KRAMERS–KRONIG RELATIONS FOR THE POLARIZABILITY

STATEMENT

Let α(ω) be the scalar dipole polarizability of an isolated system in its ground state, with nuclei clamped. For ω > 0 and u > 0,

(1) Re α(ω) = (2/π) P∫₀^∞ dx x Im α(x)/(x² − ω²)

(2) α(iu) = (2/π) ∫₀^∞ dx x Im α(x)/(x² + u²)

P denotes the principal value. The absorption cross section is

(3) σ(ω) = 4πω Im α(ω)/c

and (2) and (3) together give

(4) α(iu) = (c/2π²) ∫₀^∞ dx σ(x)/(x² + u²), with static limit α(0) = (c/2π²) ∫₀^∞ dx σ(x)/x².

Conventions. Atomic units are used: ħ = mₑ = e = 4πε₀ = 1, so α is a polarizability volume in a₀³ and c is the inverse fine-structure constant. Fields vary as e^(−iωt). On the real axis α(ω) means the limit from above, α(ω + i0). The field is uniform over the system.

Proof of (3). The field F cos ωt induces the dipole F(Re α cos ωt + Im α sin ωt). The mean absorbed power is the cycle average of the field times the time derivative of the dipole. The Re α term averages to zero and the Im α term gives ½ωF² Im α. The intensity of the wave in vacuum is cF²/(8π). The quotient is (3).

DERIVATION A: CAUSALITY AND A CONTOUR

Premises. The induced dipole is linear in the field, invariant under time shifts and causal:

(5) μ(t) = ∫₀^∞ dτ K(τ) E(t − τ), α(z) = ∫₀^∞ dτ K(τ) e^(izτ)

K is real, and ∫₀^∞ dτ (1 + τ)|K(τ)| is finite. The system is passive, so Im α(x) ≥ 0 for x > 0.

Step 1: properties of α. For Im z > 0 the factor e^(izτ) decays with τ, so α is analytic there. The bound on K makes α and its first derivative continuous up to the real axis. By the Riemann–Lebesgue lemma, α(z) → 0 uniformly as |z| → ∞ in the closed upper half plane. Since K is real, α(−x) = α(x)* for real x. Thus Re α is even and Im α is odd.

Step 2: imaginary frequency. Close the real interval from −R to R by a half circle in the upper half plane. The point iu lies inside and −iu outside, so Cauchy's theorem gives

α(iu) = (1/2πi) ∮ dz α(z)/(z − iu), 0 = (1/2πi) ∮ dz α(z)/(z + iu)

The sum of the two is

(6) α(iu) = (1/πi) ∮ dz z α(z)/(z² + u²)

On the arc the integrand is bounded by |α| times a quantity of order 1/R, while the arc length is πR. The arc therefore contributes nothing as R → ∞. On the real axis x Re α(x) is odd and cancels, and x Im α(x) is even and doubles. Hence α(iu) = (1/πi) · 2i ∫₀^∞ dx x Im α(x)/(x² + u²), which is (2).

Step 3: real frequency. Integrate z α(z)/(z² − ω²) along the same contour, passing the poles at ±ω on small half circles above them. No pole is enclosed, so the total is zero. The residues are α(ω)/2 at ω and α(−ω)/2 at −ω, and each clockwise half circle gives −πi times its residue. With the arc vanishing as before,

(7) P∫₋∞^∞ dx x α(x)/(x² − ω²) = πi [α(ω) + α(−ω)]/2 = πi Re α(ω)

By the parities of Step 1 the left side equals 2i P∫₀^∞ dx x Im α(x)/(x² − ω²). Division by πi gives (1).

Step 4: static limit. As u falls to zero, the integrand of (2) rises monotonically to Im α(x)/x, because Im α ≥ 0. Monotone convergence and the continuity of α give α(0) = (2/π) ∫₀^∞ dx Im α(x)/x, the static form in (4).

DERIVATION B: EXACT STATES

Premises. The unperturbed Hamiltonian has a nondegenerate ground state |0⟩ and eigenstates |n⟩ at excitation energies ωₙ ≥ ω₁ > 0. The perturbation is −μE(t), with μ one Cartesian dipole component, and is treated to first order. The sum of fₙ = 2ωₙ|⟨n|μ|0⟩|² is finite.

Step 1: first-order amplitudes. Take z = ω + iη with η > 0 and the field

E(t) = ½F(e^(−izt) + e^(iz*t)) = F e^(ηt) cos ωt

which vanishes in the remote past. With the phase of the ground state split off, the amplitudes obey i dcₙ/dt = ωₙcₙ − ⟨n|μ|0⟩E(t). The solution that vanishes in the remote past is

(8) cₙ(t) = ½F⟨n|μ|0⟩ [e^(−izt)/(ωₙ − z) + e^(iz*t)/(ωₙ + z*)]

Step 2: induced dipole. The first-order dipole is Σₙ⟨0|μ|n⟩cₙ plus its complex conjugate. The term n = 0 cancels, since 1/(−z) + 1/z = 0. Collecting the coefficient of ½F e^(−izt) gives

(9) α(z) = Σₙ |⟨n|μ|0⟩|² [1/(ωₙ − z) + 1/(ωₙ + z)] = Σₙ fₙ/(ωₙ² − z²)

Let g(x)dx be the sum of fₙ over states with excitation energy between x and x + dx. Then

(10) α(z) = ∫₀^∞ dx g(x)/(x² − z²), Im z > 0

Step 3: the spectrum from Im α. Write 1/(x² − z²) = (1/2x)[1/(x − z) + 1/(x + z)] and let η → 0 at ω > 0. The second term becomes real. The first is

1/(x − ω − iη) = [(x − ω) + iη]/[(x − ω)² + η²]

Its real part tends to the principal value of 1/(x − ω). Its imaginary part is a peak of area π that narrows to πδ(x − ω). Where g is continuously differentiable, therefore,

(11) Re α(ω) = P∫₀^∞ dx g(x)/(x² − ω²), Im α(ω) = πg(ω)/(2ω)

Step 4: elimination of g. The second part of (11) reads g(x) = (2x/π) Im α(x). Inserted in the first part, it gives (1). Inserted in (10) at z = iu, it gives (2). At u = 0 the integral converges because g vanishes below ω₁.

For discrete levels g is a sum of terms fₙδ(x − ωₙ). Relation (2) then holds with Im α read as the corresponding sum of delta functions, and (1) holds at every ω that differs from all ωₙ.

WHAT EACH ROUTE ASSUMES

Route A assumes linearity, time invariance, causality, a real and sufficiently integrable response kernel and, for the static limit, passivity. It uses no Hamiltonian and no eigenstates. Undamped discrete lines fall outside its premises, since their kernel is a sum of sine functions that does not decay.

Route B assumes a Hamiltonian, a nondegenerate ground state with a finite excitation gap, first-order perturbation theory and a finite total strength. It uses no contour integral. Causality enters through the field and amplitudes that vanish in the remote past. Passivity is a result here: g ≥ 0 makes Im α ≥ 0. Discrete lines are covered.

APPLICATION: PHOTODETACHMENT OF A MODEL H⁻ ION

Model. Consider H⁻ as an isolated ion of a hydrogen process plasma. Its outer electron is bound by a zero-range well that acts on s waves alone. The assumed detachment energy is D = 0.75 eV, and D = κ²/2 defines κ. The one-electron cross section and polarizability are both multiplied by an assumed strength factor S = 2.5. All values below are the model's.

Cross section. The normalized bound state is ψ₀ = (κ/2π)^(1/2) e^(−κr)/r. Its Fourier transform is (κ/2π)^(1/2) 4π/(k² + κ²). The operator z leads from the s state to p waves, which are free in this well, so plane waves can serve as final states. In momentum space z acts as a derivative with respect to k_z, and for plane waves normalized to (2π)³δ(k − k′)

|⟨k|z|0⟩|² = 32πκ k_z²/(k² + κ²)⁴

With x = (k² + κ²)/2, integration over d³k/(2π)³ at fixed x and multiplication by 2x give

(12) g(x) = 16κk³/[3π(k² + κ²)³]

for one electron. Its integral over x is 1. All final states are unbound, so absorption and photodetachment coincide. Equations (3) and (11) give σ = 2π²g/c, and with W = ω/D and the factor S

(13) σ = 32πS (W − 1)^(3/2)/(3cκ²W³) for W > 1, and σ = 0 below

The maximum lies at W = 2, a photon energy of 1.50 eV, where σ = 4πS/(3cκ²) = 3.88 × 10⁻¹⁷ cm².

Static polarizability. Insert (13) in (4) and substitute k = κq:

(14) α(0) = (64S/3πκ⁴) ∫₀^∞ dq q⁴/(1 + q²)⁵ = (64S/3πκ⁴)(3π/256) = S/(4κ⁴)

The assumed parameters give α(0) = 206 a₀³.

Check without the spectrum. In a static field the first-order function solves (−½∇² + κ²/2)ψ₁ = zψ₀. The regular, decaying solution is ψ₁ = zrψ₀/(2κ). The one-electron polarizability is then

2⟨ψ₀|z|ψ₁⟩ = (4κ/3) ∫₀^∞ dr r³ e^(−2κr)/(2κ) = 1/(4κ⁴)

Multiplied by S, this is the value obtained from the photodetachment spectrum in (14).

Dynamic polarizability. With y = 1 + q² and W = z/D, (10) and (12) give

α(z) = (64S/3πκ⁴) ∫₀^∞ dq q⁴/[y³(y² − W²)]

The partial fractions are

1/[y³(y² − W²)] = −1/(W²y³) − 1/(W⁴y) + [1/(y − W) + 1/(y + W)]/(2W⁴)

For the terms of first order in 1/y, 1/(y − W) and 1/(y + W), divide q⁴ by q² + a. This leaves q² − a + a²/(q² + a); the polynomials cancel in the sum, and the last part integrates to πa^(3/2)/2. The term in 1/y³ uses ∫₀^∞ dq q⁴/y³ = 3π/16. The result is

(15) α(z) = (4S/3κ⁴W⁴) [4(1 − W)^(3/2) + 4(1 + W)^(3/2) − 8 − 3W²]

with principal roots for Im W > 0. For real W > 1 the limit from above is (1 − W)^(3/2) → i(W − 1)^(3/2), so Im α = 16S(W − 1)^(3/2)/(3κ⁴W⁴), in agreement with (3) and (13).

Values from (15):
• α(iu) at u = D: 163 a₀³
• Re α at ω = 2D: 53.8 a₀³
• Im α at ω = 2D: 274 a₀³

Numerical integration of Im α in (2) and (1) reproduces the first two. For (1) the singular point is removed by subtracting ω Im α(ω) from the numerator x Im α(x), which leaves the principal value unchanged because P∫₀^∞ dx/(x² − ω²) = 0.

Re α(ω) peaks just above the detachment threshold and turns negative at higher frequency, while α(iu) falls smoothly throughout. The curves show (15) on the real and imaginary frequency axes for D = 0.75 eV and S = 2.5. Im α(ω) is zero up to D, then rises to a maximum and falls again.

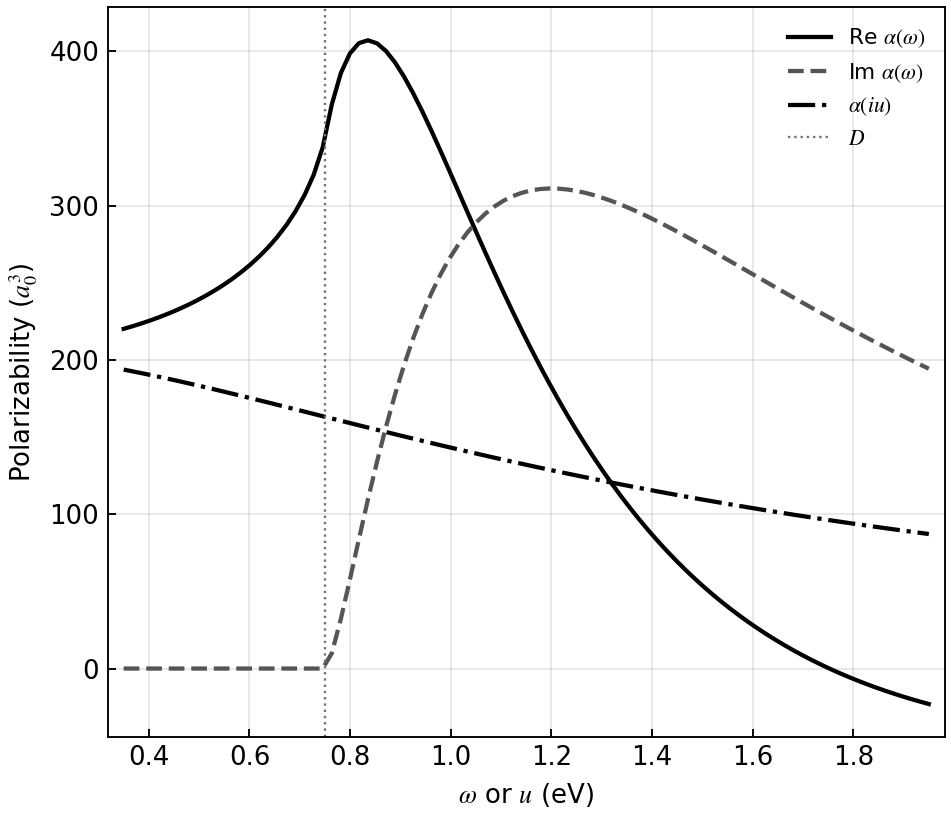

Limit of the model. For u → ∞, (4) gives u²α(iu) → ∫₀^∞ dx S g(x) = S. The Thomas–Reiche–Kuhn sum rule requires 2 for the two electrons of H⁻. The assumed S exceeds this, so the model does not reproduce the high-frequency limit of H⁻.